# Ionic gap of a compressed CaO gate oxide

## Problem

A crystalline CaO gate oxide is modelled as a rocksalt lattice of point ions, Ca²⁺ and O²⁻. An isotropic compression shortens every Ca–O bond by 5 percent. An electron is moved from one O²⁻ to a neighbouring Ca²⁺. Its energy cost $E$ is called the ionic gap here.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| bond length before compression | $d_0$ | 2.4 Å | assumed |
| fractional bond compression | $x$ | 5 percent | given |
| second electron affinity of oxygen | $A_2$ | −8 eV | assumed |
| second ionisation energy of the cation | $I_2$ | 12 eV | assumed |
| bulk modulus of CaO at 300 K | $B$ | 111 GPa | compiled value, Santana 2016 |

**Conventions**

- $e>0$; the electron has charge $-e$.
- $A_2=E(\mathrm{O}^-)-E(\mathrm{O}^{2-})$ for isolated ions. It is the energy released when O⁻ takes up an electron; a negative value means that the uptake costs energy.
- $I_z=E(M^{z+})-E(M^{(z-1)+})$ for isolated ions.
- The site potential $V_i$ is the potential at site $i$ due to all other ions, before the transfer.
- $k=1/(4\pi\varepsilon_0)$.

**Premises**

- The ions are unpolarisable points and stay at their sites during the transfer.
- Electrons do not hop between ions, so the levels have no band width.
- $A_2$ and $I_2$ do not change with the bond length.
- The compressed crystal keeps the rocksalt structure.

**Tasks**

1. Derive $E$ for a cation $M^{z+}$.
2. Find the site potentials of rocksalt, including the Madelung constant.
3. Compute $E$ before and after compression.
4. Compute the cost for a widely separated electron and hole.
5. Find the pressure for the compression and the slope $dE/dp$, with $B$ held constant.
6. Find how the results respond to the assumed parameters.

## Solution

### 1. Energy of the transfer

Pick one oxygen ion and one cation at distance $R$. Let $\phi_O$ and $\phi_M$ be the potentials at the two sites due to all *remaining* ions. The part of the electrostatic energy that depends on the two charges is

$$U(q_O,q_M)=q_O\phi_O+q_M\phi_M+\frac{k\,q_Oq_M}{R}.$$

The transfer changes the charges as follows:

$$q_O:\ -2e\to -e,\qquad q_M:\ ze\to (z-1)e.$$

Insert both sets of charges and subtract:

$$\Delta U=e(\phi_O-\phi_M)+\frac{ke^2}{R}\left[-(z-1)+2z\right]
=e(\phi_O-\phi_M)+\frac{(z+1)ke^2}{R}.$$

The site potentials include the partner ion in its initial state:

$$V_O=\phi_O+\frac{kze}{R},\qquad V_M=\phi_M-\frac{2ke}{R}.$$

Hence

$$e(\phi_O-\phi_M)=e(V_O-V_M)-\frac{(z+2)ke^2}{R},$$

and

$$\Delta U=e(V_O-V_M)-\frac{ke^2}{R}.$$

The last term is the attraction between the added electron on the cation and the hole left on oxygen. It enters once.

Now add the internal energies of the ions:

- O²⁻ → O⁻ contributes $E(\mathrm{O}^-)-E(\mathrm{O}^{2-})=A_2$.
- $M^{z+}\to M^{(z-1)+}$ contributes $-I_z$.

The total is

$$E(R)=e(V_O-V_M)+A_2-I_z-\frac{ke^2}{R}.$$

For neighbours $R=d$. For Ca²⁺, $z=2$ and the ionisation energy is $I_2$.

### 2. Site potentials in rocksalt

Put the ion of interest at the origin. The other ions sit at $d\,(n_1,n_2,n_3)$ with integer $n_i$. Define $s=n_1^2+n_2^2+n_3^2$. The distance is $d\sqrt{s}$.

Charges alternate with the parity of $n_1+n_2+n_3$. An integer and its square have the same parity, so the sign of a charge relative to the central one is $(-1)^s$. Define

$$\alpha=-\lim_{\mu\to0^+}\sum_{\mathbf n\neq0}\frac{(-1)^s e^{-\mu s}}{\sqrt{s}}.$$

The factor $e^{-\mu s}$ fixes the meaning of the lattice sum. With a central charge $-2e$ or $+2e$,

$$V_O=+\frac{2\alpha ke}{d},\qquad V_M=-\frac{2\alpha ke}{d},\qquad V_O-V_M=\frac{4\alpha ke}{d}.$$

**Splitting the sum.** Use

$$\frac{1}{\sqrt s}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-st^2}\,dt$$

and split the integral at $t=\sqrt\pi$. With the convergence factor, $t^2$ becomes $t^2+\mu$ in the exponent; the limit $\mu\to0^+$ is taken after the lattice sum.

*Upper part, $t>\sqrt\pi$.* The integral gives

$$\frac{2}{\sqrt\pi}\int_{\sqrt\pi}^\infty e^{-st^2}\,dt=\frac{\operatorname{erfc}\sqrt{\pi s}}{\sqrt s}.$$

*Lower part, $t<\sqrt\pi$.* Include the origin, then subtract it. Its contribution is $(2/\sqrt\pi)\sqrt\pi=2$. Poisson's summation formula for the Gaussian gives

$$\sum_{\mathbf n}(-1)^s e^{-st^2}=\frac{\pi^{3/2}}{t^3}\sum_{m_i\ \mathrm{odd}}e^{-\pi^2q/(4t^2)},\qquad q=m_1^2+m_2^2+m_3^2.$$

Each term integrates to

$$2\pi\int_0^{\sqrt\pi}\frac{e^{-\pi^2q/(4t^2)}}{t^3}\,dt=\frac{4}{\pi q}e^{-\pi q/4}.$$

Let $N_s$ be the number of lattice points with a given $s$, and $P_q$ the number of odd triples with a given $q$. Collecting the signs,

$$\alpha=2-\sum_{s\ge1}(-1)^sN_s\frac{\operatorname{erfc}\sqrt{\pi s}}{\sqrt s}-\frac{4}{\pi}\sum_qP_q\frac{e^{-\pi q/4}}{q}.$$

**Evaluation.** Keep these terms:

| Sum | Index | Number of points |
|---|---|---|
| direct lattice | $s=1,2,3,4$ | $N_s=6,12,8,6$ |
| odd triples | $q=3,11,19$ | $P_q=8,24,24$ |

- The direct-lattice terms add 0.069864 to the leading 2.
- The odd triples subtract 0.32230.
- The result is $\alpha$ = 1.7476.
- The next direct-lattice term, $s=5$ with $N_5=24$, is 2.2 × 10⁻⁷.
- The next odd-triple term, $q=27$ with $P_{27}=32$, has magnitude 9.3 × 10⁻¹⁰.

The definition of $\alpha$ contains no length. Isotropic compression therefore leaves $\alpha$ unchanged.

### 3. Working formula and numbers

Insert the site potentials and $R=d$:

$$E(d)=(4\alpha-1)\frac{ke^2}{d}+A_2-I_2.$$

The compressed bond length is

$$d_1=(1-x)d_0.$$

It equals 2.28 Å.

**Coulomb unit.** The energy $ke^2/d$ is

- before compression: 6.00 eV;
- after compression: 6.32 eV.

**Site potentials before compression.** $V_O$ = 21.0 V and $V_M$ = −21.0 V. Their difference is 41.9 V. An electron charge turns a potential difference in volts into the same number of electronvolts.

**Energy budget**

| Contribution | before, eV | after, eV |
|---|---|---|
| $e(V_O-V_M)$ | 41.9 | 44.1 |
| $A_2$ | −8 | −8 |
| $-I_2$ | −12 | −12 |
| $-ke^2/d$ | −6.00 | −6.32 |
| **sum $E$** | **15.9** | **17.8** |

The shift follows without subtracting two rounded totals:

$$\Delta E=E(d_1)-E(d_0)=(4\alpha-1)\frac{ke^2}{d_0}\,\frac{x}{1-x}.$$

Its value is 1.89 eV. Compression raises the ionic gap: the site-potential difference grows by $4\alpha$ times the change of $ke^2/d$, while the attraction takes back one times that change.

**Relative change.** The Coulomb part grows by $x/(1-x)$, which is 5.26 percent. The ionic gap grows by 11.9 percent. The second figure is larger because $A_2-I_2$ is negative and stays fixed: the same $\Delta E$ is divided by a smaller total. Multiplying the whole of $E(d_0)$ by $d_0/d_1$ would wrongly scale the ionic energies too.

### 4. Separated electron and hole

Let $R\to\infty$ in $E(R)$ at fixed $d$. The attraction vanishes:

$$E_\infty(d)=4\alpha\frac{ke^2}{d}+A_2-I_2=E(d)+\frac{ke^2}{d}.$$

- Before compression: 21.9 eV.
- After compression: 24.1 eV.

In this model the neighbouring pair is thus bound by $ke^2/d$ relative to separated charges. The binding energy rises on compression by 0.316 eV.

An intermediate case is the second shell of cations around an oxygen ion. Its members lie at $\sqrt3\,d$, along the body diagonals of the small cubes. The transfer there costs

$$E(\sqrt3\,d)=E(d)+\frac{ke^2}{d}\left(1-\frac1{\sqrt3}\right).$$

After compression this is 20.5 eV, between the neighbour value and the separated value.

### 5. Pressure and slope

The bulk modulus is $B=-V\,dp/dV$. The volume scales as $d^3$, so $dV/V=3\,dd/d$ and

$$dp=-3B\,\frac{dd}{d}.$$

With constant $B$ and $p=0$ at $d_0$,

$$p=3B\ln\frac{d_0}{d},\qquad d=d_0e^{-p/(3B)}.$$

For the given compression, $p$ = 17.1 GPa.

Substitute $d(p)$ into the ionic gap:

$$E(p)=(4\alpha-1)\frac{ke^2}{d_0}e^{p/(3B)}+A_2-I_2,$$

$$\frac{dE}{dp}=\frac{4\alpha-1}{3B}\,\frac{ke^2}{d}.$$

Units: eV divided by GPa.

| State | $dE/dp$, eV/GPa |
|---|---|
| at $d_0$ | 0.108 |
| mean, $\Delta E/p$ | 0.111 |
| at $d_1$ | 0.114 |

The slope grows with pressure because $E(p)$ contains a rising exponential. The mean therefore lies between the end values.

### 6. Response to the assumed parameters

**Ionic energies.** From the working formula,

$$\frac{\partial E}{\partial A_2}=1,\qquad \frac{\partial E}{\partial I_2}=-1.$$

An error in $A_2$ passes fully into $E$. An equal error in $I_2$ enters with the opposite sign. Both cancel in $\Delta E$, since neither energy depends on $d$ by premise.

**Bond length.** Replace $d_0$ by $d_0+\delta$ at fixed $x$. The ionic gap before compression changes by

$$-(4\alpha-1)\frac{ke^2}{d_0}\,\frac{\delta}{d_0+\delta}.$$

The shift changes by

$$-\Delta E\,\frac{\delta}{d_0+\delta}.$$

For an assumed $\delta$ = 0.02 Å these changes are −0.297 eV and −0.0156 eV. The second is smaller in magnitude by the factor $x/(1-x)$.

**Sign of the ionic gap.** Setting $E(d)=0$ gives

$$d_c=\frac{(4\alpha-1)ke^2}{I_2-A_2}.$$

With the assumed energies, $d_c$ = 4.31 Å. Since $E$ falls as $d$ grows, it is positive for $d<d_c$. Both bond lengths of the problem meet this condition, so in both states the transfer costs energy.

The bond length $d$ is varied in the plot of $E$ and $E_\infty$, with $A_2$ = −8 eV and $I_2$ = 12 eV held fixed. Both energies fall as $d$ grows, and the distance between the curves, $ke^2/d$, shrinks. The two bond lengths of the problem, $d_1$ and $d_0$, lie well to the left of $d_c$, where $E$ crosses zero.

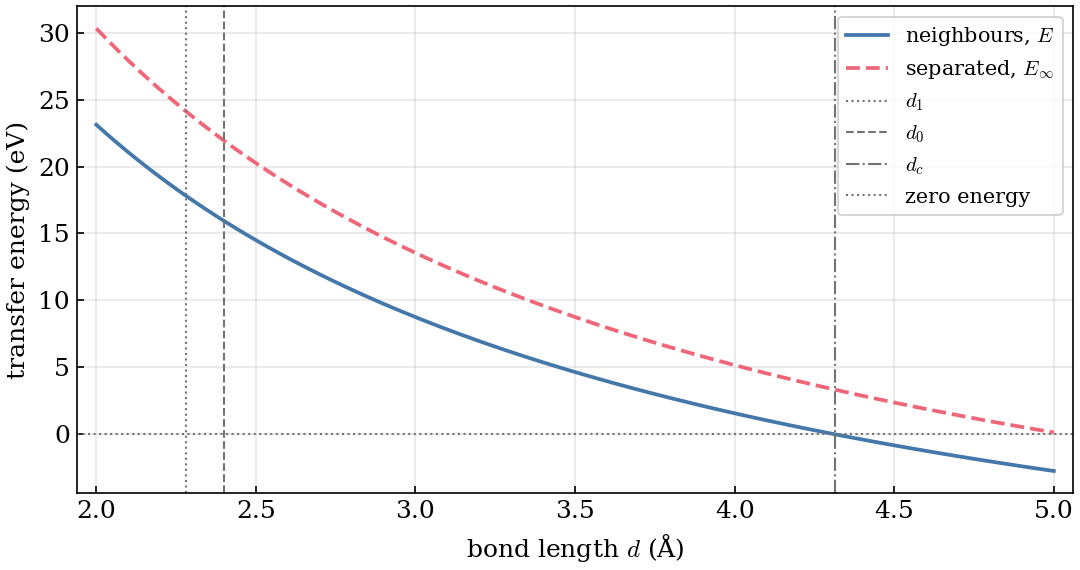

## Answer

$$E=(4\alpha-1)\frac{e^2}{4\pi\varepsilon_0d}+A_2-I_2$$

- Ionic gap before compression: 15.9 eV.
- Ionic gap after compression: 17.8 eV.
- Increase: 1.89 eV.
- Pressure at constant $B$: 17.1 GPa.

The energies belong to the point-ion model with the assumed $d_0$, $A_2$ and $I_2$. The pressure rests on the compiled $B$ and on the premise that $B$ stays constant.